# Can I drop the feedback phase when a diode locks to a nitride microresonator?

## Question

I am modelling a multimode Fabry–Perot diode that faces a silicon nitride chip across an air gap $d$. A microresonator on the chip reflects light back with amplitude $R_0/(1-i\delta/\gamma)$, where $\delta$ is the detuning from resonance. I want the locking range and the narrowing of the line. All my parameters are assumed values for a model device:

| Quantity | Assumed value |
|---|---|
| Wavelength $\lambda$ | 1550 nm |
| Resonance half width $\gamma/2\pi$ | 25 MHz |
| Peak amplitude reflection $R_0$ | 0.1 |
| Feedback rate $K$ | 20 ns$^{-1}$ |
| Henry factor $\alpha_H$ | 3 |
| Linewidth without feedback $\Delta\nu_0$ | 2 MHz |
| Relaxation frequency $\Omega/2\pi$ | 5 GHz |
| Gain recovery rate $\Gamma$ | 10 ns$^{-1}$ |

The return path multiplies the field by a constant phase factor. Can I absorb that factor into the definition of the reflected field, so that the gap drops out?

## Answer

No. That phase decides whether the state at the centre of the resonance is narrowed or unstable. I will first follow your shortcut to its wrong answer and then repair it. All numbers below belong to your model device.

### Model and conventions

Fields vary as $e^{-i\omega t}$. One longitudinal mode, of free-running frequency $\omega_0$, lies near the resonance $\omega_r$. It lases at $\omega$, and $\delta=\omega-\omega_r$. In a frame rotating at $\omega_r$, its envelope $E$ and the reflected envelope $b$ obey

$$\dot E=-i(\omega_0-\omega_r)E+\tfrac12(1-i\alpha_H)\,gE+Ke^{i\phi}b,\qquad \dot b=-\gamma b+\gamma R_0E. \tag{1}$$

Here $g$ is the power gain rate in excess of the free-running threshold, and $K$ and $R_0$ are real and positive. For $E\propto e^{-i\delta t}$ the second equation gives $b=RE$ with your reflection $R=R_0/(1-i\delta/\gamma)$. The premises are these:

- The feedback is weak enough to be written as a rate $K$, taken to be independent of $d$.
- The delay is so short that the envelopes do not change during it. The return path then enters through the phase $\phi=\phi_c+4\pi d/\lambda$, with $\phi_c$ constant.
- The resonator is linear, and $\omega_r$ does not fluctuate.
- The other longitudinal modes miss the resonances and share the gain and loss of the selected mode. Weak light in them therefore grows in power at the rate $g$.
- "Linewidth" means the Lorentzian width set by the white, low-frequency level of the frequency noise. $\Delta\nu_0$ refers to a single mode at the same power, and feedback leaves the strength of the noise sources unchanged.

I use the abbreviations

$$x=\frac{\delta}{\gamma},\qquad y=\frac{\omega_0-\omega_r}{\gamma},\qquad C=\frac{KR_0\sqrt{1+\alpha_H^2}}{\gamma}.$$

The frequency slope is $S=d\omega_0/d\omega=dy/dx$. Your parameters give $C$ = 40.3.

### The wrong attempt

**This attempt contains a faulty step, and its conclusion is wrong.**

**Step 1.** A steady state of (1) satisfies

$$i(\omega-\omega_0)+\tfrac12(1-i\alpha_H)\,g+Ke^{i\phi}R=0. \tag{2}$$

Multiplying by $1+i\alpha_H$ makes the gain term real, so the imaginary part gives

$$\omega_0-\omega=K\,\mathrm{Im}\!\left[(1+i\alpha_H)\,e^{i\phi}R\right]. \tag{3}$$

**Step 2.** "The factor $(1+i\alpha_H)e^{i\phi}$ is constant. Its phase can be absorbed into $b$, so replace it by its modulus." This gives

$$y=x+\frac{Cx}{1+x^2}. \tag{W}$$

**Step 3.** At $x=0$ the slope of (W) is $1+C$. A slow fluctuation of $\omega_0$ reaches $\omega$ divided by this slope, so the noise density and the linewidth fall by $(1+C)^2$.

**Step 4.** The pulling term in (W) has extrema $\pm C/2$ at $x=\pm1$. For $C\gg1$ the half locking range is therefore $\gamma C/2$.

**Wrong answer:** "Whatever the gap, a diode tuned to the resonance locks at its centre. The line narrows by a factor of 1703 to 1.17 kHz, and the lock holds over ±503 MHz."

### The symptom

Widen the gap by $\lambda/4$, which is 388 nm. The phase $\phi$ grows by $\pi$ and the returning field changes sign. Equation (3) is linear in that field, so the pull $\omega_0-\omega$ must change sign at every $\delta$. Equation (W) says that the pull is unchanged. Both statements can hold together just where the pull vanishes, and in (W) it is nonzero for every $x\neq0$.

Thus, if the central slope is $1+C$ at one gap, it is $1-C$ = −39.3 a quarter wavelength away. Squaring hides the trouble: $\Delta\nu_0/(1-C)^2$ is 1.30 kHz, a narrow line assigned to a state that is shown below to be unstable.

### The faulty line

It is Step 2. Put $b'=e^{i\chi}b$ in (1). The feedback term becomes $Ke^{i(\phi-\chi)}b'$, but the drive of the resonator becomes $\gamma R_0e^{i\chi}E$. The product of the two couplings still carries $e^{i\phi}$. The phase belongs to the closed loop from diode to resonator and back, and redefining a field just moves it from one coupling to the other.

The factor in (3) is

$$(1+i\alpha_H)e^{i\phi}=\sqrt{1+\alpha_H^2}\;e^{i\psi},\qquad \psi=\phi+\arctan\alpha_H .$$

Step 2 amounts to choosing $\psi=0$ and then claiming the result for all gaps.

### The mended derivation

**Tuning curve.** Keep $\psi$, taken between $-\pi$ and $\pi$, and insert $R=R_0(1+ix)/(1+x^2)$ in (3):

$$y=x+C\,\frac{x\cos\psi+\sin\psi}{1+x^2},\qquad S=1+C\,\frac{(1-x^2)\cos\psi-2x\sin\psi}{(1+x^2)^2}. \tag{4}$$

The laser sits at line centre, $x=0$, when the diode is tuned to $y=C\sin\psi$. The slope there is

$$S_0=1+C\cos\psi. \tag{5}$$

**Linewidth.** Add a noise term $(f_a+if_p)E$ to the first equation of (1), with $f_a$ and $f_p$ real and white. In the low-frequency limit it adds $f_a+if_p$ to the left side of (2). The operation that led to (3) turns this into a shift of $\omega_0$ by $-(f_p+\alpha_Hf_a)$. The lasing frequency responds with $1/S$ times that shift, so a stable state has

$$\Delta\nu=\frac{\Delta\nu_0}{S^2}. \tag{6}$$

**Best phase.** With $x=\tan u$, equation (4) becomes

$$y=\tan u+\frac C2\left[\sin\psi+\sin(2u+\psi)\right],\qquad S=1+C\cos^2u\,\cos(2u+\psi).$$

Then $dS/du=-2C\cos u\,\sin(3u+\psi)$. At the stationary points $S-1=\pm C\cos^3u$, and the largest value lies at $u=-\psi/3$:

$$S_{\max}=1+C\cos^3(\psi/3). \tag{7}$$

The optimum is therefore $\psi=0$, or $\phi=-\arctan\alpha_H$, at line centre. Setting $\phi=0$ instead gives the smaller central slope $1+KR_0/\gamma$.

**Locking range.** I define it as the interval of $\omega_0$ over which the steady branch through $x=0$ exists. That branch ends where $S=0$. For fixed $|\psi|<\pi/2$ and large $C$, its ends approach the extrema of the pull, $2u+\psi=\pm\pi/2$. There $\tan u$ stays finite as $C$ grows, so to leading order

$$y_\pm\simeq\frac C2\,(\sin\psi\pm1). \tag{8}$$

In this limit the phase shifts the whole interval by $(C/2)\sin\psi$. **At the optimum phase** and for short delay, the results are

$$S=1+\frac{KR_0\sqrt{1+\alpha_H^2}}{\gamma},\qquad \Delta\nu=\frac{\Delta\nu_0}{S^2},\qquad \Delta\omega_{\rm half}\simeq\frac{KR_0\sqrt{1+\alpha_H^2}}{2}\quad(S\gg1). \tag{9}$$

For $\psi=0$ and finite $C>8$, the condition $S=0$ is a quadratic in $x^2$. Its smaller root gives the ends of the branch:

$$x_e^2=\tfrac12\left(C-2-\sqrt{C^2-8C}\right). \tag{10}$$

**Stability at line centre.** Write $E=\bar E(1+a+ip)$, where $\bar E$ is the steady field and $a$ and $p$ are small and real. Let the gain deviation $g_1$ obey $\dot g_1=-\Gamma g_1-2\Omega^2a$, with the same $\Omega$ and $\Gamma$ at every phase.

For perturbations proportional to $e^{st}$, the relative deviation of $b$ is $\gamma/(s+\gamma)$ times that of $E$. With $h=KR_0s/(s+\gamma)$ and $M=\Omega^2/(s+\Gamma)$, linearising (1) gives

$$\begin{pmatrix}s+M+h\cos\phi&-h\sin\phi\\ h\sin\phi-\alpha_HM&s+h\cos\phi\end{pmatrix}\begin{pmatrix}a\\p\end{pmatrix}=0 .$$

Since $\cos\phi-\alpha_H\sin\phi=\sqrt{1+\alpha_H^2}\,\cos\psi$, the determinant equals $sP(s)/[(s+\Gamma)(s+\gamma)^2]$, where

$$P(s)=s(s+\Gamma)\left[(s+\gamma)^2+2KR_0(s+\gamma)\cos\phi+K^2R_0^2\right]+\Omega^2(s+\gamma)(s+\gamma S_0). \tag{11}$$

The root $s=0$ is the free overall phase of the light. The quartic has $P(0)=\Omega^2\gamma^2S_0$ and is positive for large real $s$. Hence $S_0<0$ forces a positive real root: **the state at line centre is unstable when $\cos\psi<-1/C$.**

For $S_0>0$, write $P=s^4+c_3s^3+c_2s^2+c_1s+c_0$. By the Routh–Hurwitz criterion, all four roots decay if the coefficients are positive and $c_3c_2c_1>c_1^2+c_3^2c_0$.

**The other diode modes.** The real part of (2) gives

$$g=-2KR_0\,\frac{\cos\phi-x\sin\phi}{1+x^2}. \tag{12}$$

The other modes decay when $g<0$, that is, when the feedback lowers the threshold of the selected mode. At line centre this requires $\cos\phi>0$, a second condition on the gap.

### Size of the error

Let $d_0$ be a gap with $\psi=0$, so that $d-d_0=\psi\lambda/4\pi$. In each row the diode is retuned to put the steady state at $x=0$. The wrong attempt predicts 1.17 kHz at line centre for all of them.

| $\psi$ | $d-d_0$ (nm) | $S_0$ | $g$ (ns$^{-1}$) | State at line centre |
|---|---|---|---|---|
| $-\pi/3$ | −129 | 21.1 | 2.65 | other modes grow |
| $0$ | 0 | 41.3 | −1.26 | stable, 1.17 kHz |
| $\pi/3$ | 129 | 21.1 | −3.92 | stable, 4.48 kHz |
| $\pi/2$ | 194 | 1 | −3.79 | stable, 2 MHz |
| $2\pi/3$ | 258 | −19.1 | −2.65 | unstable, growth time 0.363 ns |
| $\pi$ | 388 | −39.3 | 1.26 | unstable, growth time 0.176 ns; other modes grow |

The three stable rows meet the Routh–Hurwitz conditions and have $g<0$. The growth times are the reciprocals of the positive root of (11).

**Linewidth.** The attempt underestimates it by a factor of 3.81 at $\psi=\pi/3$. At $\psi=\pi/2$ the factor is 1703, because no narrowing is left at line centre. At $2\pi/3$ and $\pi$ the state it describes is unstable.

**Moving off centre does not restore the prediction.** Take $\psi=\pi$ with the diode tuned to $y=0$, as the attempt recommends. Besides the unstable $x=0$, equation (4) has the solutions $x=\pm\sqrt{C-1}$, which lie 157 MHz to either side of the resonance. Their slope is $2-2/C$. Even if the laser settles on one of them, its linewidth is 526 kHz, or 448 times the prediction. With the best retuning, (7) limits the slope to $1+C/8$. That corresponds to 55.0 kHz, still 46.8 times the prediction.

**Allowed gaps.** For your parameters, the two necessary conditions $S_0>0$ and $g<0$ at line centre combine to

$$\arctan\alpha_H-\frac{\pi}{2}<\psi<\arccos\!\left(-\frac1C\right).$$

This is a window 237 nm wide in each period of 775 nm, or 31% of all gaps. The attempt claims all of them.

The central slope $S_0$ of (5), plotted over one period of the gap at $C$ = 40.3, reaches the attempt's constant value $1+C$ only at $d=d_0$ and turns negative towards either end, where even the largest slope over all detunings, $S_{\max}$ of (7), falls to $1+C/8$. The vertical lines at $d-d_0$ = −39.7 nm and 197 nm bound the window of allowed gaps. It is lopsided because, as the gap narrows, the other modes reach threshold while $S_0$ is still close to its peak.

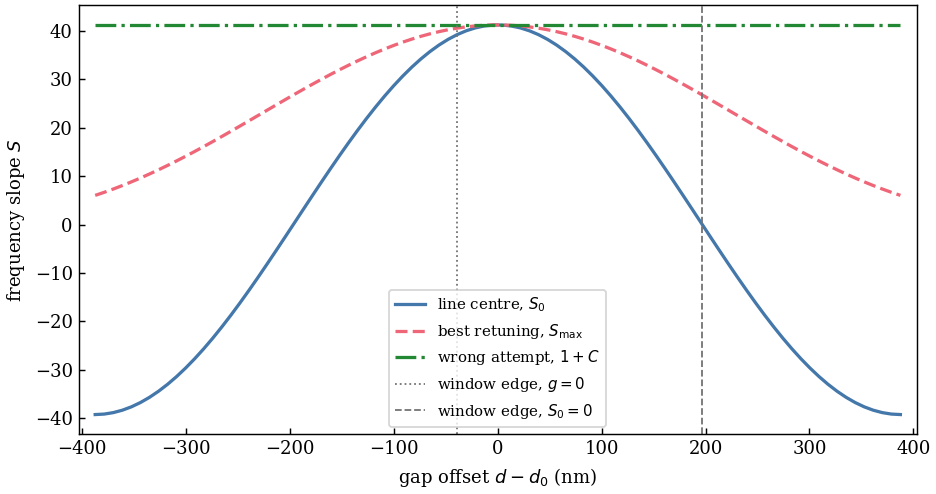

**Locking range.** At $\psi=\pi/3$, equation (4) shifts the diode tuning that reaches line centre by 872 MHz, where the attempt predicts no shift. At $\psi=0$, equations (4) and (10) put the ends of the branch at ±529 MHz, compared with ±503 MHz from the large-$S$ form (9).

The multimode diode restricts this range further. At $\psi=0$, equation (12) makes $g$ proportional to $-(1+\alpha_Hx)$, so the other modes reach threshold at $x=-1/\alpha_H$, before the lower end of the branch. At this phase, the part of the branch on which they stay suppressed is confined to detunings $(\omega_0-\omega_r)/2\pi$ between −310 MHz and +529 MHz.